# Neyman variance of a completely randomised split

When $N$ units are divided at random between two treatments, the difference in group means varies because a different division would have put different units in each group. This page derives the variance of that difference and shows that the two-sample variance estimate is too large on average unless the treatment effect is the same for every unit.

The units here are packaged dies and the treatments are two underfill cures, a new cure (label 1) and a reference cure (label 0).

## Premises and notation

1. **Fixed potential responses.** Die $i$ has two fixed numbers: $y_i(1)$, its response if it gets the new cure, and $y_i(0)$, its response if it gets the reference cure. Neither depends on which cure the other dies get.
2. **Completely randomised split.** The $n_1$ dies for the new cure are drawn so that all $\binom{N}{n_1}$ subsets of that size are equally likely. The other $n_0=N-n_1$ dies get the reference cure.
3. **Group sizes.** Both $n_1$ and $n_0$ are fixed in advance and are at least 2.
4. **Observation.** For each die we record, without error, the response that belongs to the cure it received.

The assignment is the sole source of randomness. We write it as $Z_i=1$ if die $i$ gets the new cure and $Z_i=0$ otherwise. Expectations and variances below are taken over the equally likely assignments.

The individual effect is $\tau_i=y_i(1)-y_i(0)$. Bars denote means over all $N$ dies, so the average effect is $\bar\tau=\bar y(1)-\bar y(0)$. Finite-population variances carry the divisor $N-1$:

$$S_1^2=\frac{1}{N-1}\sum_{i=1}^N\bigl(y_i(1)-\bar y(1)\bigr)^2,\qquad S_0^2=\frac{1}{N-1}\sum_{i=1}^N\bigl(y_i(0)-\bar y(0)\bigr)^2,$$

$$S_\tau^2=\frac{1}{N-1}\sum_{i=1}^N(\tau_i-\bar\tau)^2,\qquad S_{10}=\frac{1}{N-1}\sum_{i=1}^N\bigl(y_i(1)-\bar y(1)\bigr)\bigl(y_i(0)-\bar y(0)\bigr).$$

The statistic of interest is the difference in observed means,

$$D=\frac{1}{n_1}\sum_i Z_i\,y_i(1)-\frac{1}{n_0}\sum_i(1-Z_i)\,y_i(0).$$

**Result to be derived:**

$$\operatorname{Var}(D)=\frac{S_1^2}{n_1}+\frac{S_0^2}{n_0}-\frac{S_\tau^2}{N}.$$

## Step 1: moments of the assignment

Of the $\binom{N}{n_1}$ subsets, $\binom{N-1}{n_1-1}$ contain die $i$, and $\binom{N-2}{n_1-2}$ contain both $i$ and a different die $j$. Dividing by the total count gives

$$E[Z_i]=\frac{n_1}{N},\qquad E[Z_iZ_j]=\frac{n_1(n_1-1)}{N(N-1)}\quad(i\neq j).$$

Since $Z_i^2=Z_i$, the variance is

$$\operatorname{Var}(Z_i)=\frac{n_1}{N}-\frac{n_1^2}{N^2}=\frac{n_1n_0}{N^2}.$$

For two different dies,

$$\operatorname{Cov}(Z_i,Z_j)=\frac{n_1(n_1-1)}{N(N-1)}-\frac{n_1^2}{N^2}
=\frac{n_1\,[N(n_1-1)-n_1(N-1)]}{N^2(N-1)}
=-\frac{n_1n_0}{N^2(N-1)}.$$

The last equality uses $N(n_1-1)-n_1(N-1)=n_1-N=-n_0$. The covariance is negative because the group size is fixed: a place taken by one die is not available to another.

## Step 2: write the difference as one random sum

Collect the terms of $D$ that contain $Z_i$:

$$D=\sum_i Z_i w_i-\frac{1}{n_0}\sum_i y_i(0),\qquad w_i=\frac{y_i(1)}{n_1}+\frac{y_i(0)}{n_0}.$$

The plus sign in $w_i$ arises because moving die $i$ to the new cure adds $y_i(1)/n_1$ to $D$ and also removes the subtracted term $y_i(0)/n_0$.

Taking the expectation with $E[Z_i]=n_1/N$,

$$E[D]=\bar y(1)+\frac{n_1}{n_0}\,\bar y(0)-\frac{N}{n_0}\,\bar y(0)=\bar y(1)-\bar y(0)=\bar\tau,$$

because $n_1-N=-n_0$. Thus $D$ is unbiased for the average effect over these $N$ dies.

## Step 3: variance of the random sum

The second sum in $D$ is a constant, so $\operatorname{Var}(D)=\operatorname{Var}(\sum_i Z_iw_i)$. Insert the moments from Step 1:

$$\operatorname{Var}(D)=\frac{n_1n_0}{N^2}\left[\sum_i w_i^2-\frac{1}{N-1}\sum_{i\neq j}w_iw_j\right].$$

The sum over pairs is $\sum_{i\ne j}w_iw_j=(\sum_i w_i)^2-\sum_i w_i^2=N^2\bar w^2-\sum_i w_i^2$. The bracket therefore becomes

$$\frac{N}{N-1}\left[\sum_i w_i^2-N\bar w^2\right]=N S_w^2,\qquad S_w^2=\frac{1}{N-1}\sum_i(w_i-\bar w)^2,$$

and hence

$$\operatorname{Var}(D)=\frac{n_1n_0}{N}\,S_w^2.$$

## Step 4: return to the two responses

Centring $w_i$ gives

$$w_i-\bar w=\frac{y_i(1)-\bar y(1)}{n_1}+\frac{y_i(0)-\bar y(0)}{n_0}.$$

Square this, sum over $i$ and divide by $N-1$:

$$S_w^2=\frac{S_1^2}{n_1^2}+\frac{S_0^2}{n_0^2}+\frac{2S_{10}}{n_1n_0}.$$

Multiplication by $n_1n_0/N$ yields

$$\operatorname{Var}(D)=\frac{n_0}{Nn_1}S_1^2+\frac{n_1}{Nn_0}S_0^2+\frac{2}{N}S_{10}.$$

## Step 5: replace the covariance by the effect variance

Because $\tau_i-\bar\tau$ is the difference of the two centred responses,

$$S_\tau^2=S_1^2+S_0^2-2S_{10},\qquad\text{so}\qquad 2S_{10}=S_1^2+S_0^2-S_\tau^2.$$

Substitute this in Step 4. The coefficient of $S_1^2$ is

$$\frac{n_0}{Nn_1}+\frac1N=\frac{n_0+n_1}{Nn_1}=\frac1{n_1}.$$

Exchanging the labels gives $1/n_0$ for the coefficient of $S_0^2$. What remains is $-S_\tau^2/N$, so

$$\boxed{\operatorname{Var}(D)=\frac{S_1^2}{n_1}+\frac{S_0^2}{n_0}-\frac{S_\tau^2}{N}}$$

No distribution was assumed for the responses, and no limit of large $N$ was taken.

## Step 6: average of the two-sample estimate

Let $s_1^2$ and $s_0^2$ be the sample variances of the observed responses in the two groups, with divisors $n_1-1$ and $n_0-1$. The two-sample estimate with separate variances is

$$\hat V=\frac{s_1^2}{n_1}+\frac{s_0^2}{n_0}.$$

To average it, first write a variance in terms of pairs. For any $m$ numbers $a_1,\dots,a_m$ with mean $\bar a$,

$$\sum_{i\ne j}(a_i-a_j)^2=2m\sum_i a_i^2-2\Bigl(\sum_i a_i\Bigr)^2=2m\sum_i(a_i-\bar a)^2.$$

The terms with $i=j$ are zero, which is why the double sum can be expanded over all pairs. Applied to the new-cure group, where $m=n_1$, the identity gives

$$s_1^2=\frac{1}{2n_1(n_1-1)}\sum_{i\ne j}Z_iZ_j\bigl(y_i(1)-y_j(1)\bigr)^2.$$

Now take the expectation using $E[Z_iZ_j]$ from Step 1. The factor $n_1(n_1-1)$ cancels:

$$E[s_1^2]=\frac{1}{2N(N-1)}\sum_{i\ne j}\bigl(y_i(1)-y_j(1)\bigr)^2=S_1^2.$$

The last equality is the pair identity again, with $m=N$. The reference group is the complement of a uniformly drawn subset, so it is itself a uniformly drawn subset of size $n_0$. The same argument gives $E[s_0^2]=S_0^2$. Therefore

$$E[\hat V]=\frac{S_1^2}{n_1}+\frac{S_0^2}{n_0}=\operatorname{Var}(D)+\frac{S_\tau^2}{N}\;\ge\;\operatorname{Var}(D).$$

This is the sense in which $\hat V$ is conservative on average. Equality holds exactly when $S_\tau^2=0$, that is, when all $\tau_i$ are equal.

The inequality concerns the mean of $\hat V$ over assignments, not each single estimate. If all $\tau_i$ are equal, the mean of $\hat V$ equals $\operatorname{Var}(D)$; whenever $\hat V$ then differs between assignments, some of its values must lie below $\operatorname{Var}(D)$.

## Step 7: why the excess cannot be removed without bias

Suppose some statistic $T$, computed from the assignment and the observed responses, had expectation $\operatorname{Var}(D)$ for every table of potential responses. Choose one die $i$ and hold the responses of all other dies fixed. In each assignment, $T$ depends on $y_i(1)$ or on $y_i(0)$, but not on both. Averaging over assignments gives

$$E[T]=f\bigl(y_i(1)\bigr)+g\bigl(y_i(0)\bigr)$$

for some functions $f$ and $g$. Such a sum contains no interaction: if $y_i(1)$ changes from $a$ to $a'$ and $y_i(0)$ from $b$ to $b'$, the combination "both changed, minus first changed, minus second changed, plus neither changed" is zero.

Apply the same combination to $\operatorname{Var}(D)$ in the form of Step 4. The product $y_i(1)\,y_i(0)$ enters through $S_{10}$, where its coefficient is

$$\frac{1}{N-1}\left(1-\frac1N\right)=\frac1N.$$

Its coefficient in $\operatorname{Var}(D)$ is thus $2/N^2$, and the combination equals

$$\frac{2}{N^2}(a'-a)(b'-b),$$

which is nonzero when $a'\ne a$ and $b'\neq b$. This contradicts the supposition. No unbiased estimator of $\operatorname{Var}(D)$ exists for all response tables, even when each response can take just two values.

## Step 8: a bound from the separate variances

The Cauchy–Schwarz inequality gives $S_{10}\le S_1S_0$, with $S_1,S_0\ge0$. Hence $S_\tau^2\ge(S_1-S_0)^2$, and

$$\operatorname{Var}(D)\le V_{\max}=\frac{S_1^2}{n_1}+\frac{S_0^2}{n_0}-\frac{(S_1-S_0)^2}{N}.$$

This bound needs no knowledge of how the two responses are paired within a die. It is below $E[\hat V]$ whenever $S_1\ne S_0$.

## Numerical illustration: two underfill cures

Take 200 packaged dies, with 80 drawn at random for the new cure and 120 left for the reference cure. The response is 1 if the die passes a fixed electrical test after curing and 0 if it fails. The model population has the following assumed composition.

| Result under new cure | Result under reference cure | Assumed number of dies |
|---|---|---:|
| pass | pass | 150 |
| pass | fail | 30 |
| fail | pass | 10 |
| fail | fail | 10 |

**Population quantities.** Let $p_1$ and $p_0$ be the fractions of all dies that would pass under each cure. From the table, $p_1$ is 90.0 % and $p_0$ is 80.0 %, so $\bar\tau=p_1-p_0$ is 10.0 percentage points.

For a response of 0 or 1, $\sum_i(y_i-\bar y)^2=Np(1-p)$. This gives

$$S_1^2=\frac{N p_1(1-p_1)}{N-1},\qquad S_0^2=\frac{N p_0(1-p_0)}{N-1}.$$

The effect $\tau_i$ is $+1$ for the $N_{10}$ dies that pass under the new cure alone, $-1$ for the $N_{01}$ dies that pass under the reference cure alone, and 0 for the rest. Therefore

$$S_\tau^2=\frac{N_{10}+N_{01}-N\bar\tau^2}{N-1}.$$

The values are $S_1^2$ = 0.09045, $S_0^2$ = 0.1608 and $S_\tau^2$ = 0.1910.

**Variance and its estimate.** Inserting these values in the formulas above gives:

| Quantity | Variance | Square root, percentage points |
|---|---:|---:|
| $\operatorname{Var}(D)$ | 0.00152 | 3.89 |
| $V_{\max}$ | 0.00242 | 4.92 |
| $E[\hat V]$ | 0.00247 | 4.97 |

The average two-sample estimate is 1.63 times the randomisation variance. The excess, $S_\tau^2/N$ = 9.55 × 10⁻⁴, comes from the variation of the effect $\tau_i$ between dies.

The randomisation variance $\operatorname{Var}(D)$ is compared with the average estimate $E[\hat V]$ for different pairings of the two responses, labelled by $N_{01}$, with groups of 80 and 120 dies and pass fractions $p_1$ = 90.0 % and $p_0$ = 80.0 % held fixed. As $N_{01}$ grows, $\operatorname{Var}(D)$ falls along a straight line while $E[\hat V]$ stays the same, so the excess widens although neither pass fraction changes.

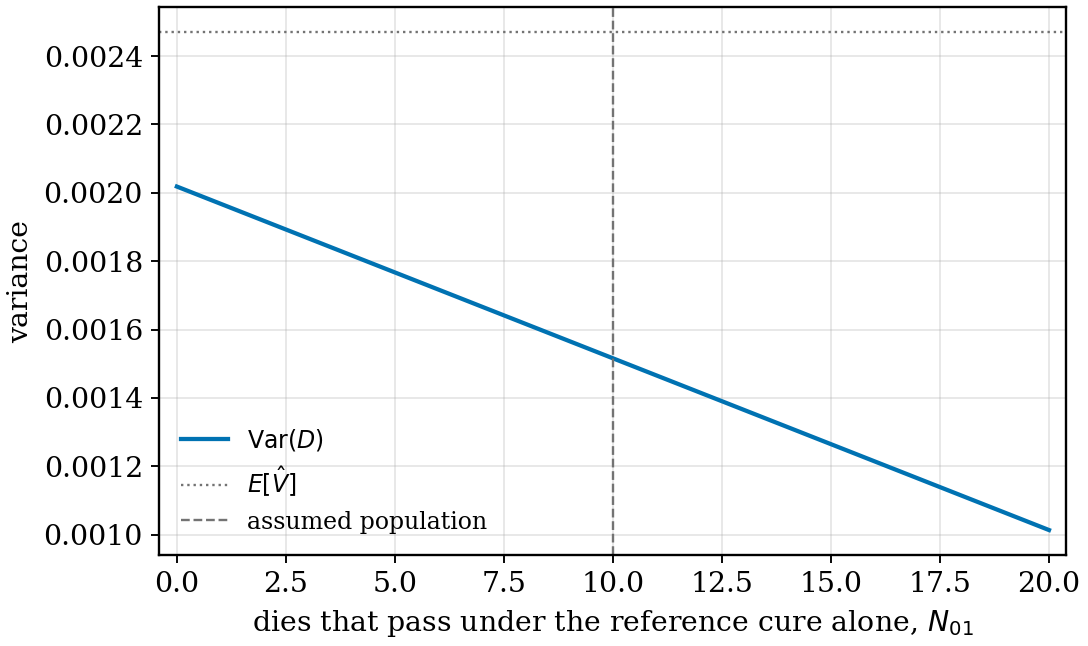

**One split.** Suppose a made-up record shows 71 passes among the 80 dies with the new cure and 97 passes among the 120 dies with the reference cure. Then $D$ is 7.92 percentage points. With observed pass fractions $\hat p_1$ and $\hat p_0$, the estimate is

$$\hat V=\frac{\hat p_1(1-\hat p_1)}{n_1-1}+\frac{\hat p_0(1-\hat p_0)}{n_0-1},$$

which equals 0.00257. The estimated standard error is 5.07 percentage points, against a randomisation standard deviation of 3.89 percentage points for this model population.